# How do I get the mean inner potential from X-ray structure factors, and must it agree with electron holography?

I have two model crystals, germanium in the diamond structure and GaAs in the zinc-blende structure, both with an assumed cubic lattice constant $a$ = 5.7 Å. All readings below are made up for the exercise and rounded as data are.

The X-ray amplitudes are Fourier coefficients of the electron density of atoms at rest, in electrons per cubic cell:

| crystal | $\lvert F_{111}\rvert$ | $\lvert F_{220}\rvert$ |
|---|---|---|
| Ge | 154.1 | 188.3 |
| GaAs | 154.0 | 188.5 |

Each has an independent standard deviation $\sigma_F$ = 0.15. The two amplitudes of one crystal also share a scale error with standard deviation $\epsilon$ = 0.1 %.

Holograms taken with 200 keV electrons give these phases relative to vacuum:

| thickness (nm) | Ge (rad) | GaAs (rad) |
|---|---|---|
| 40 | 4.49 | 4.50 |
| 80 | 8.60 | 8.80 |
| 120 | 12.85 | 12.94 |
| 160 | 16.96 | 17.22 |

Each phase has an independent standard deviation $\sigma_\theta$ = 0.05 rad, and the thicknesses of one specimen share a scale error with standard deviation $\epsilon_t$ = 1 %. Errors of different crystals and of different methods are independent.

The Fourier series for the potential has $H^2$ in the denominator, so its $\mathbf H=0$ term is $0/0$. What replaces that term, what can I infer from these data, and with what errors?

---

## Answer

The structure factors fix the potential up to a constant. That constant depends on how the crystal ends, so you need a model of the atoms and of the surface. The X-ray data then give the sizes of the model atoms, and the holograms give the potential step that the surface adds.

### 1. What Poisson's equation gives

Let $e>0$ be the elementary charge, $V=a^3$ the cell volume and $\kappa=e/4\pi\varepsilon_0$ = 14.40 V Å. Reciprocal vectors have length $H=1/d$, with $d$ the plane spacing. For a number density $n$, of nuclear charges or of electrons, the convention is

$$F(\mathbf H)=\int_{\rm cell} n(\mathbf r)\,e^{2\pi i\mathbf H\cdot\mathbf r}\,d^3r,\qquad n(\mathbf r)=\frac1V\sum_{\mathbf H}F(\mathbf H)\,e^{-2\pi i\mathbf H\cdot\mathbf r}.$$

Point nuclei have $F_{\rm nuc}=\sum_j Z_j e^{2\pi i\mathbf H\cdot\mathbf r_j}$. In Poisson's equation,

$$\nabla^2\phi=-4\pi\kappa\,(n_{\rm nuc}-n_{\rm el}),$$

the Laplacian multiplies each Fourier term by $-4\pi^2H^2$. A periodic potential is therefore

$$\phi(\mathbf r)=\bar\phi+\frac{\kappa}{\pi V}\sum_{\mathbf H\ne0}\frac{F_{\rm nuc}(\mathbf H)-F_{\rm el}(\mathbf H)}{H^2}\,e^{-2\pi i\mathbf H\cdot\mathbf r}.\tag{1}$$

At $\mathbf H=0$ the equation demands a neutral cell and leaves $\bar\phi$ free. Measured from the vacuum outside a finite crystal, $\bar\phi$ is the mean inner potential.

### 2. The missing term

Build the finite crystal from rigid units. A unit with charge density $e\rho(\mathbf r)$, nuclei included, has the transform

$$\tilde\rho(\mathbf H)=Q+2\pi i\,\mathbf H\cdot\mathbf p-2\pi^2\sum_{ik}H_iH_kT_{ik}+\dots,$$

where $Q$, $\mathbf p$ and $T_{ik}$ are the integrals of $\rho$, $\mathbf r\rho$ and $r_ir_k\rho$. The transform of its potential is $\kappa\tilde\rho/\pi H^2$. This has a finite limit for $H\to0$, the same in every direction, if the unit has no charge, no dipole and no quadrupole, the last meaning $T_{ik}=\frac13\delta_{ik}\operatorname{tr}T$. The limit is then $-(2\pi\kappa/3)\operatorname{tr}T$.

Take as units neutral spherical atoms whose electron densities $n_j(r)$ fall off at least exponentially. The nucleus sits at $r=0$ and adds nothing to $T$, so $\operatorname{tr}T=-\int r^2n_j\,d^3r$. By Gauss's law the potential $u_j$ of each atom also falls off exponentially or faster, which puts the vacuum at zero. Deep inside, the cell average of the summed potentials is $V^{-1}\sum_j\int u_j\,d^3r$, with $j$ running over one cell. Each of these integrals is the $H\to0$ limit just found, so the average is

$$\Phi_0=\frac{2\pi\kappa}{3V}\sum_j\int r^2\,n_j(r)\,d^3r.\tag{2}$$

Now let the surface charge differ from this superposition by a thin neutral layer with dipole moment $P$ per area, counted along the outward normal and equal on all faces. Such a layer acts as a charged parallel-plate capacitor and shifts the whole interior by $\chi=-P/\varepsilon_0$:

$$\bar\phi=\Phi_0+\chi.\tag{3}$$

The layer leaves the periodic density of the interior unchanged. Hence no set of bulk structure factors determines $\chi$.

### 3. A model with two unknown sizes

Assume that each atom has a core of 28 electrons and a valence shell of $Z-28$ electrons, which is 4 for Ge, 3 for Ga and 5 for As. Assume also that each shell is Gaussian. A shell with mean square radius $s$ has, per electron, the density and form factor

$$\left(\frac{3}{2\pi s}\right)^{3/2}e^{-3r^2/2s},\qquad e^{-q^2s/6},\qquad q=2\pi H.$$

The unknowns of each crystal are $s_c$ for the core and $s_v$ for the valence shell, taken to be the same for Ga and As.

The two face-centred sublattices, with form factors $f_A$ and $f_B$, are displaced by $(\frac14,\frac14,\frac14)a$. For indices that are all even or all odd,

$$F_{hkl}=4\left(f_A+i^{\,h+k+l}f_B\right).$$

The 111 reflection has $q_1^2=12\pi^2/a^2$, and 220 has $q^2=\frac83q_1^2$. Define

$$x_c=e^{-q_1^2s_c/6},\qquad x_v=e^{-q_1^2s_v/6},\qquad \bar f=28x_c+4x_v.$$

At 111 the form factors are $\bar f\mp\eta x_v$, with $\eta=0$ for Ge and $\eta=1$ for GaAs. The two readings become

$$y_1\equiv\frac{|F_{111}|}{4\sqrt2}=\sqrt{\bar f^{\,2}+\eta^2x_v^2},\qquad y_2\equiv\frac{|F_{220}|}{8}=28x_c^{8/3}+4x_v^{8/3}.\tag{4}$$

The eight atoms of the cell have second moments adding up to $8(28s_c+4s_v)$ in both crystals. Equation (2) then reads

$$\Phi_0=-K\,(28\ln x_c+4\ln x_v),\qquad K=\frac{8\kappa}{3\pi a},\tag{5}$$

with $K$ = 2.144 V.

### 4. Inverting the X-ray data

The second of equations (4) gives

$$x_c=\left(\frac{y_2-4x_v^{8/3}}{28}\right)^{3/8},$$

and the first becomes an equation for $x_v$ alone. At fixed $y_2$,

$$\frac{d\bar f}{dx_v}=4\left[1-\left(\frac{x_v}{x_c}\right)^{5/3}\right].$$

This is positive when the core is smaller than the valence shell, $x_v<x_c$. In that range $y_1$ rises with $x_v$, so there is at most one root. Solving numerically gives:

| | Ge | GaAs |
|---|---|---|
| $x_c$ | 0.9353 | 0.9358 |
| $x_v$ | 0.2635 | 0.2552 |
| $s_c$ (Å²) | 0.1102 ± 0.0008 | 0.1093 ± 0.0008 |
| $s_v$ (Å²) | 2.20 ± 0.06 | 2.25 ± 0.06 |
| $\Phi_0$ (V) | 15.46 ± 0.30 | 15.70 ± 0.31 |

These values belong to the model crystals, with their assumed lattice constant and shell shapes. The errors are derived next.

### 5. How the errors carry through

Work to first order in the errors and hold $a$ fixed. Differentiating (4) gives $dy_1=A\,dx_c+B\,dx_v$ and $dy_2=C\,dx_c+D\,dx_v$, where

$$A=\frac{28\bar f}{y_1},\quad B=\frac{4\bar f+\eta^2x_v}{y_1},\quad C=\frac83\,28\,x_c^{5/3},\quad D=\frac83\,4\,x_v^{5/3}.$$

The determinant $\Delta=AD-BC$ is negative for $x_v<x_c$, so the system can be inverted:

$$dx_c=\frac{D\,dy_1-B\,dy_2}{\Delta},\qquad dx_v=\frac{A\,dy_2-C\,dy_1}{\Delta}.$$

The radii follow from $ds=-(6/q_1^2)\,dx/x$ for each shell. From (5), $d\Phi_0=G_1\,dy_1+G_2\,dy_2$ with

$$G_1=-\frac K\Delta\left(\frac{28D}{x_c}-\frac{4C}{x_v}\right),\qquad G_2=-\frac K\Delta\left(\frac{4A}{x_v}-\frac{28B}{x_c}\right).$$

The independent errors of $y_1$ and $y_2$ are $\sigma_1=\sigma_F/(4\sqrt2)$ and $\sigma_2=\sigma_F/8$. A scale error changes both by the same fraction, so its two contributions are added before squaring:

$$\sigma^2(\Phi_0)=(G_1\sigma_1)^2+(G_2\sigma_2)^2+\epsilon^2\,(G_1y_1+G_2y_2)^2.\tag{6}$$

The same formula, with their own derivatives in place of $G_1$ and $G_2$, gives the errors of $s_c$ and $s_v$. For $\Phi_0$ the budget is:

| | Ge | GaAs |
|---|---|---|
| $G_1$ (V per electron) | −8.94 | −9.17 |
| $G_2$ (V per electron) | 2.79 | 2.88 |
| error from 111 (V) | 0.237 | 0.243 |
| error from 220 (V) | 0.052 | 0.054 |
| error from scale (V) | 0.178 | 0.182 |

The 111 reading contributes most. For Ge its coefficient reduces to

$$G_1=-\frac{K}{x_cx_v}\,\frac{x_c^{8/3}-x_v^{8/3}}{x_c^{5/3}-x_v^{5/3}},$$

which approaches $-K/x_v=-Ke^{q_1^2s_v/6}$ for small $x_v$. For a diffuse Gaussian shell the error from 111 thus grows exponentially with its mean square radius. In the Ge fit the valence shell supplies 74 % of $\Phi_0$ but 3.9 % of the 111 amplitude.

Compare this with a term of (1) that is measured directly. In the Ge model $F_{\rm nuc}$ and $F_{\rm el}$ have the same phase, and $VH^2=3a$ at 111, so with $Z=32$

$$|\phi_{111}|=\frac{\kappa\,(4\sqrt2\,Z-|F_{111}|)}{3\pi a},\qquad \sigma(\phi_{111})=\frac{\kappa}{3\pi a}\sqrt{\sigma_F^2+\epsilon^2|F_{111}|^2}.$$

This gives 7.22 ± 0.06 V without any assumption about the radial shape of the shells. The error of $\Phi_0$ is 5.2 times as large.

### 6. Inverting the holograms

An electron of kinetic energy $E$ in vacuum has kinetic energy $E+e\bar\phi$ inside. Its wave number obeys $dk/dE=1/\hbar v$, so to first order in $e\bar\phi/E$ it gains the phase $e\bar\phi\,t/\hbar v$ over a thickness $t$. Assume that there is no field in the vacuum and that the specimen is oriented so that the periodic terms of (1) add no phase to the forward beam. Allowing for an offset $\theta_0$ that is independent of thickness,

$$\theta=\theta_0+C_E\,\bar\phi\,t,\qquad C_E=\frac{e}{\hbar v},\qquad v=c\sqrt{1-\left(1+\frac{E}{m_ec^2}\right)^{-2}}.$$

At your energy $C_E$ = 0.007288 rad/(V nm). With $\bar t$ the mean thickness, the least-squares slope is

$$b=\frac{\sum_i(t_i-\bar t)\,\theta_i}{S_t},\qquad S_t=\sum_i(t_i-\bar t)^2.$$

It is linear in the independent phases, so its variance from them is $\sigma_\theta^2/S_t$. A fractional error in the thickness scale changes $b$ by the opposite fraction. Therefore

$$\bar\phi=\frac{b}{C_E},\qquad \sigma^2(\bar\phi)=\frac{\sigma_\theta^2}{C_E^2S_t}+\epsilon_t^2\,\bar\phi^{\,2}.\tag{7}$$

By (3), $\chi=\bar\phi-\Phi_0$, and its variance is the sum of (6) and (7).

| | Ge | GaAs |
|---|---|---|
| $b$ (rad/nm) | 0.1042 | 0.1057 |
| $\bar\phi$ (V) | 14.29 ± 0.16 | 14.51 ± 0.16 |
| $\chi$ (V) | -1.17 ± 0.34 | -1.19 ± 0.35 |
| $P$ ($e$/nm) | 0.065 ± 0.019 | 0.066 ± 0.019 |

Within the Gaussian model, $\chi$ is negative by more than three standard deviations in both crystals. Then $P$ is positive: the surface electrons lie further inward than those of the superposed atoms. A (001) plane of the Ge model holds $2/a^2$ atoms per area, so this $P$ is equivalent to moving the four valence electrons of each outermost atom inward by $Pa^2/8e$ = 0.026 Å.

The data do not separate the two crystals. GaAs minus Ge is 0.24 ± 0.43 V for $\Phi_0$ and 0.22 ± 0.23 V for $\bar\phi$, and each difference is smaller than its standard deviation.

### 7. What the error bars leave out

Equation (6) holds the shell shape fixed. To see what that premise is worth, keep the Gaussian core and give the Ge valence shell a density proportional to $e^{-r/\ell}$. Its mean square radius is $s_v=12\ell^2$ and its form factor is $(1+q^2\ell^2)^{-2}$. With $w=q_1^2\ell^2$, equations (4) and (5) become

$$y_1=28x_c+\frac{4}{(1+w)^2},\qquad y_2=28x_c^{8/3}+\frac{4}{(1+8w/3)^2},\qquad \Phi_0=K\,(8w-28\ln x_c).$$

Both readings are reproduced by $w$ = 0.855 and $x_c$ = 0.9314. Now $s_v$ = 2.82 Å² and $\Phi_0$ = 18.94 V. The change of shape has moved $\Phi_0$ by 3.48 V, more than ten times the error from (6), and the inferred surface step becomes $\chi$ = -4.65 V.

A further reflection tests the shape. At 311, where $q^2=\frac{11}{3}q_1^2$, the Gaussian fit predicts an amplitude of 124.1 and the exponential fit 123.4.

So the two methods need not agree. The holograms measure the sum $\Phi_0+\chi$, the structure factors give $\Phi_0$ once the atomic units are specified, and a value of $\chi$ obtained from their difference refers to those same units.

Inverting the X-ray data with each valence shape shows this dependence on the units: the figure gives $\Phi_0$ of Ge against the 111 amplitude, with $|F_{220}|$ = 188.3 and $a$ = 5.7 Å held fixed. At the reading of 154.1, a change of $\sigma_F$ = 0.15 moves the Gaussian value by only 0.24 V, while the two curves lie 3.48 V apart. The holographic value $\bar\phi$ = 14.29 V lies below both curves there, and its distance from each is the $|\chi|$ inferred with that shape.

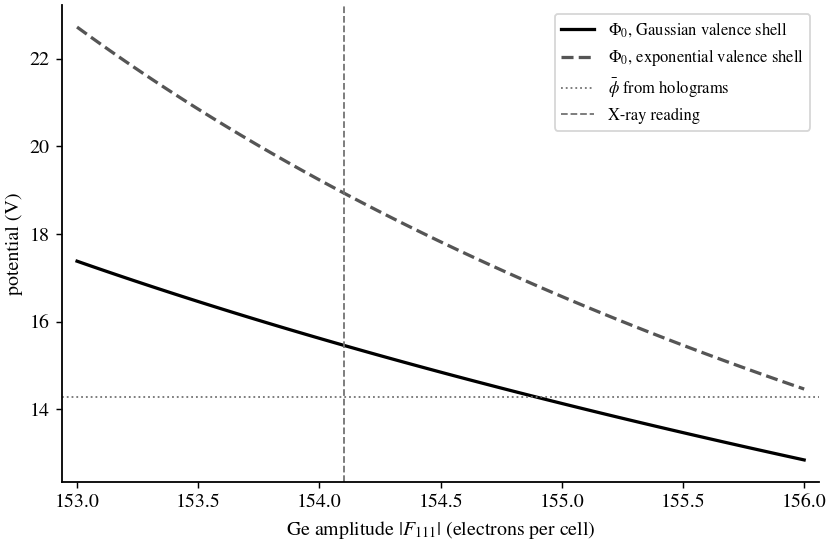

